\section*{The recursion method and its continued fraction: solution key}

\textbf{Question.} An orbital belongs to a system of independent electrons with Hamiltonian $H$. (a) Map the orbital onto the end of a chain with nearest-neighbour hopping. (b) Derive the continued fraction for its Green function. (c) Determine which moments the chain coefficients fix, and give the first coefficients in terms of moments. (d) Show that the truncated fractions converge. (e) Find the local density of states of an adatom $s$ level on the end of a metal chain. (f) Evaluate the result for a model of a metal wiring line one atom wide.

\subsection*{Premises and conventions}

$H$ is self-adjoint and bounded, with norm $\|H\|$. The inner product is linear in its second argument. The starting orbital $|0\rangle$ is normalised. With $z=E+i\eta$ and $\eta>0$, define
\begin{equation}
G_{00}(z)=\langle 0|(z-H)^{-1}|0\rangle,\qquad
\mu_p=\langle 0|H^p|0\rangle,
\label{defs}
\end{equation}
\begin{equation}
\rho(E)=-\frac1\pi\lim_{\eta\to0^+}\mathrm{Im}\,G_{00}(E+i\eta).
\label{ldos}
\end{equation}
Here $\rho$ refers to one spin direction. Since $H$ is self-adjoint, $(z-H)^{-1}$ exists for $\mathrm{Im}\,z>0$, and its norm is at most $1/\mathrm{Im}\,z$.

\subsection*{(a) Mapping onto a chain}

Set $b_0=0$ and $|-1\rangle=0$. For $n=0,1,2,\dots$ form
\begin{equation}
a_n=\langle n|H|n\rangle,\qquad
|r_{n+1}\rangle=(H-a_n)|n\rangle-b_n|n-1\rangle,
\label{step}
\end{equation}
\begin{equation}
b_{n+1}=\sqrt{\langle r_{n+1}|r_{n+1}\rangle},\qquad
|n+1\rangle=|r_{n+1}\rangle/b_{n+1}.
\label{norm}
\end{equation}
If $b_{n+1}=0$, the procedure stops at $|n\rangle$. Rearranging \eqref{step} and \eqref{norm} gives the three-term recursion
\begin{equation}
H|n\rangle=a_n|n\rangle+b_{n+1}|n+1\rangle+b_n|n-1\rangle .
\label{three}
\end{equation}

The vectors are orthonormal, by induction. Suppose that $|0\rangle,\dots,|n\rangle$ are orthonormal. The overlap of $|r_{n+1}\rangle$ with each of them vanishes:
\begin{itemize}
\item For $m=n$, $\langle n|r_{n+1}\rangle=a_n-a_n-b_n\langle n|n-1\rangle=0$.
\item For $m=n-1$, self-adjointness gives $\langle n-1|H|n\rangle=\langle n|H|n-1\rangle^*$. By \eqref{three} for index $n-1$ this equals $b_n$, so $\langle n-1|r_{n+1}\rangle=b_n-b_n=0$.
\item For $m<n-1$, $H|m\rangle$ is a combination of $|m-1\rangle$, $|m\rangle$ and $|m+1\rangle$. All three are orthogonal to $|n\rangle$, and $\langle m|n-1\rangle=0$, so $\langle m|r_{n+1}\rangle=0$.
\end{itemize}
Normalisation of $|r_{n+1}\rangle$ completes the induction.

In this basis $H$ is tridiagonal, with real site energies $a_n$ and positive hoppings $b_n$. The chain is finite if some $b_{n+1}$ vanishes and semi-infinite otherwise. Let $\mathcal K$ be the closed span of the chain vectors. By \eqref{three} and boundedness, $H$ maps $\mathcal K$ into itself. Its restriction to $\mathcal K$ is self-adjoint, so $(z-H)|u\rangle=|0\rangle$ has a solution in $\mathcal K$. The solution in the full space is unique, hence it is the same vector. The chain therefore determines $G_{00}=\langle0|u\rangle$ completely.

\subsection*{(b) The continued fraction}

Let $H^{(n)}$ be the Hamiltonian of the part of the chain that starts at site $n$, with the link to site $n-1$ removed, and let
\begin{equation}
G_n(z)=\langle n|(z-H^{(n)})^{-1}|n\rangle .
\end{equation}
Then $G_0=G_{00}$. Separating the first site gives
\begin{equation}
H^{(n)}=a_n|n\rangle\langle n|
+b_{n+1}\bigl(|n\rangle\langle n+1|+|n+1\rangle\langle n|\bigr)+H^{(n+1)} .
\end{equation}
Solve $(z-H^{(n)})|u\rangle=|n\rangle$ with $|u\rangle=u_n|n\rangle+|w\rangle$, where $|w\rangle$ lies on sites $n+1,n+2,\dots$. The component on site $n$ and the remainder are
\begin{equation}
(z-a_n)u_n-b_{n+1}\langle n+1|w\rangle=1,
\label{first}
\end{equation}
\begin{equation}
(z-H^{(n+1)})|w\rangle=b_{n+1}u_n|n+1\rangle .
\label{rest}
\end{equation}
$H^{(n+1)}$ is self-adjoint, so \eqref{rest} can be inverted, and $\langle n+1|w\rangle=b_{n+1}u_nG_{n+1}$. Inserting this in \eqref{first} yields $(z-a_n-b_{n+1}^2G_{n+1})u_n=1$. The bracket is thus nonzero, and since $G_n=u_n$,
\begin{equation}
G_n(z)=\frac{1}{z-a_n-b_{n+1}^2G_{n+1}(z)} .
\label{link}
\end{equation}
Repeated use from $n=0$ gives
\begin{equation}
G_{00}(z)=\cfrac{1}{z-a_0-\cfrac{b_1^2}{z-a_1-\cfrac{b_2^2}{z-a_2-\cdots}}}\; .
\label{cf}
\end{equation}
If the chain ends at site $M$, the last denominator is $z-a_M$.

\subsection*{(c) Coefficients and moments}

Inserting the chain basis between the factors of $H^p$ writes $\mu_p$ as a sum over closed paths of $p$ steps from site 0 to site 0. A step that stays at site $n$ contributes $a_n$. A hop between $n-1$ and $n$, in either direction, contributes $b_n$.

A path that reaches site $N$ and returns needs $2N$ hops. For $p=2N$ one path does so, straight out and straight back, and it has no step left for a stay at $N$. For $p=2N+1$ such a path has one stay, which may occur at site $N$. Hence
\begin{equation}
\mu_{2N}=b_1^2b_2^2\cdots b_N^2+R_N,
\label{even}
\end{equation}
\begin{equation}
\mu_{2N+1}=a_N\,b_1^2b_2^2\cdots b_N^2+S_N .
\label{odd}
\end{equation}
$R_N$ contains $a_0,\dots,a_{N-1}$ and $b_1,\dots,b_{N-1}$, and $S_N$ contains in addition $b_N$. It follows that the $2N$ coefficients $a_0,\dots,a_{N-1}$ and $b_1,\dots,b_N$ fix $\mu_0,\dots,\mu_{2N}$.

Conversely, \eqref{even} and \eqref{odd}, taken in the order of increasing moment, determine $b_N^2$ and then $a_N$ from the moments, as long as the preceding hoppings are nonzero. The sign convention $b_N>0$ selects the root.

The first two equations are $\mu_1=a_0$ and $\mu_2=a_0^2+b_1^2$. Subtracting $a_0$ from $H$ shifts every $a_n$ by the same amount and leaves the vectors and the $b_n$ unchanged, so the energy zero can be placed at $a_0$. Stays at site 0 then have weight zero. The remaining paths are:
\begin{itemize}
\item two steps: out and back, $b_1^2$;
\item three steps: out, stay, back, $b_1^2a_1$;
\item four steps: out and back twice, $b_1^4$; out, two stays, back, $b_1^2a_1^2$; out to site 2 and back, $b_1^2b_2^2$.
\end{itemize}
Therefore
\begin{equation}
\mu_2=b_1^2,\qquad \mu_3=b_1^2a_1,\qquad
\mu_4=b_1^2\,(b_1^2+a_1^2+b_2^2),
\label{mom}
\end{equation}
and, if $b_1\neq0$, division by $\mu_2$ gives
\begin{equation}
a_1=\frac{\mu_3}{\mu_2},\qquad
b_2^2=\frac{\mu_4}{\mu_2}-a_1^2-\mu_2\qquad(a_0=0).
\label{invert}
\end{equation}

\subsection*{(d) Convergence of the truncated fractions}

For a semi-infinite chain, let $F_N(z)$ be the fraction cut after the denominator $z-a_N$. It is the end-site Green function of the chain with sites $0,\dots,N$. By part (c), this finite chain has the same moments as $H$ up to $\mu_{2N+1}$. Its Hamiltonian is a compression of $H$, so its norm is at most $h=\|H\|$. For $|z|>h$ both resolvents can be expanded in powers of $1/z$. The first $2N+2$ terms cancel in the difference, and each remaining moment is bounded by $h^p$:
\begin{equation}
|G_{00}(z)-F_N(z)|\le 2\sum_{p=2N+2}^{\infty}\frac{h^p}{|z|^{p+1}}
=\frac{2}{|z|-h}\left(\frac{h}{|z|}\right)^{2N+2}.
\end{equation}
The right-hand side tends to zero as $N\to\infty$. In the half-plane $\mathrm{Im}\,z>0$ the $F_N$ are analytic and bounded by $1/\mathrm{Im}\,z$. Vitali's theorem extends the convergence to the whole half-plane, and the identity theorem identifies the limit with $G_{00}$. This gives \eqref{cf} its meaning for a semi-infinite chain.

\subsection*{(e) Adatom on the end of a metal chain}

The model has one orthonormal $s$ orbital per atom: $|a\rangle$ on the adatom and $|c_j\rangle$, $j=1,2,\dots$, on the chain. The adatom level is the energy zero, and the chain level lies at $\Delta$. The hopping elements are $-V$ between $|a\rangle$ and $|c_1\rangle$ and $-t$ between neighbouring chain atoms, with $V,t>0$.

Start from $|0\rangle=|a\rangle$. Then $a_0=0$ and $H|0\rangle=-V|c_1\rangle$, so $b_1=V$ and $|1\rangle=-|c_1\rangle$. Next,
\begin{equation}
H|1\rangle=V|a\rangle-\Delta|c_1\rangle+t|c_2\rangle
=V|0\rangle+\Delta|1\rangle+t|c_2\rangle ,
\end{equation}
so $a_1=\Delta$, $b_2=t$ and $|2\rangle=|c_2\rangle$. For $n\ge2$ the vectors $|n\rangle=(-1)^n|c_n\rangle$ satisfy $H|n\rangle=\Delta|n\rangle+t|n+1\rangle+t|n-1\rangle$. The coefficients are
\begin{equation}
a_0=0,\quad b_1=V,\quad a_n=\Delta\ (n\ge1),\quad b_n=t\ (n\ge2).
\label{coef}
\end{equation}

All tails from site 1 onwards are identical, so $G_1=G_2=g$, and \eqref{link} becomes
\begin{equation}
t^2g^2-(z-\Delta)g+1=0 .
\label{quadr}
\end{equation}
To select the root, let $T$ be the tail Hamiltonian and $|u\rangle=(z-T)^{-1}|1\rangle$. Then $g=\langle1|u\rangle=\langle(z-T)u|u\rangle$, hence $\mathrm{Im}\,g=-\mathrm{Im}\,z\,\langle u|u\rangle<0$. Inside the band, write $E=\Delta+2t\sin\varphi$ with $-\pi/2<\varphi<\pi/2$. The roots of \eqref{quadr} at real $E$ are $(\sin\varphi\pm i\cos\varphi)/t$. They depend continuously on $z$, and the sign of $\mathrm{Im}\,g$ selects
\begin{equation}
g=\frac{\sin\varphi-i\cos\varphi}{t} .
\label{g}
\end{equation}
With $G_{00}=1/(E-V^2g)$, equation \eqref{ldos} gives
\begin{equation}
\rho(E)=\frac1\pi\,
\frac{(V^2/t)\cos\varphi}
{\bigl[E-(V^2/t)\sin\varphi\bigr]^2+(V^2/t)^2\cos^2\varphi} .
\label{rho}
\end{equation}

It remains to decide whether a level splits off from the band. The tail is $T=\Delta+t(S+S^\dagger)$ with the shift operator $S$ of norm 1, so its spectrum lies between $\Delta-2t$ and $\Delta+2t$. Outside this interval $g$ is real, and $dg/dE=-\langle1|(E-T)^{-2}|1\rangle<0$. Hence $f(E)=E-V^2g(E)$ increases there. At the band edges the two roots of \eqref{quadr} merge, with $g=\pm1/t$ at $E=\Delta\pm2t$. If
\begin{equation}
|\Delta|<2t-V^2/t ,
\label{nobound}
\end{equation}
then $f$ is positive at the upper edge and negative at the lower edge, so it has no zero outside the band or at its edges. Under this condition $G_{00}$ has continuous boundary values on the whole real axis. By Stieltjes inversion the full spectral weight is $\rho(E)\,dE$, confined to the band, with integral 1.

For integration use $\delta=\Delta/t$, $\nu=V/t$ and $dE=2t\cos\varphi\,d\varphi$. Then $\rho\,dE=w\,d\varphi$ with
\begin{equation}
w(\varphi)=\frac2\pi\,
\frac{\nu^2\cos^2\varphi}
{\bigl[\delta+(2-\nu^2)\sin\varphi\bigr]^2+\nu^4\cos^2\varphi},
\label{w}
\end{equation}
\begin{equation}
\mu_p=t^p\int_{-\pi/2}^{\pi/2}(\delta+2\sin\varphi)^p\,w(\varphi)\,d\varphi .
\label{mup}
\end{equation}

\subsection*{(f) Numerical illustration}

The model wiring line has the assumed parameters $t=$ 1.0 eV, $V=$ 0.8 eV and $\Delta=$ 0.5 eV. The right-hand side of \eqref{nobound} is 1.36 eV, which exceeds $|\Delta|$, so no level splits off.

\textbf{Coefficients from the density of states.} Integration of \eqref{mup} gives
\begin{itemize}
\item $\mu_2=$ 0.640 eV$^2$,
\item $\mu_3=$ 0.320 eV$^3$,
\item $\mu_4=$ 1.21 eV$^4$.
\end{itemize}
Equation \eqref{invert} then yields $a_1=$ 0.500 eV and $b_2=$ 1.00 eV. These are the chain level $\Delta$ and the chain hopping $t$, as \eqref{coef} requires.

\textbf{Adatom at the Fermi level.} Place the Fermi level at the chain level, $E_F=\Delta$, which is $\varphi=0$. Equation \eqref{rho} becomes
\begin{equation}
\rho(E_F)=\frac1\pi\,\frac{V^2/t}{\Delta^2+V^4/t^2},
\end{equation}
which is 0.309 states per eV and spin direction.

\textbf{Adatom occupation.} At zero temperature, with two spin directions,
\begin{equation}
n_a=2\int_{-\pi/2}^{0}w(\varphi)\,d\varphi ,
\end{equation}
which is 1.51 electrons. The value exceeds 1 because $\delta>0$ and $\nu^2<2$: the denominator of \eqref{w} is then smaller at $-\varphi$ than at $\varphi$ for $0<\varphi<\pi/2$, so more than half of the weight lies below $E_F$.

Compared with the end atom of the bare chain, whose local density of states is symmetric about $E_F$, the adatom has a higher peak, which lies below $E_F$. Both densities are plotted across the full width of the band, for $t=$ 1.0 eV and $\Delta=$ 0.5 eV, with the adatom coupled by $V=$ 0.8 eV.

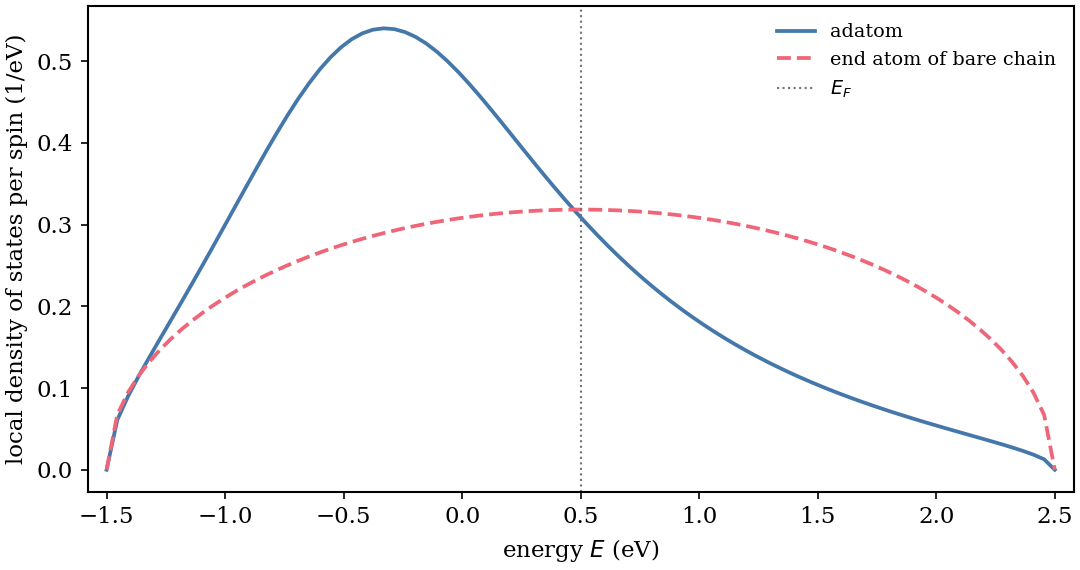

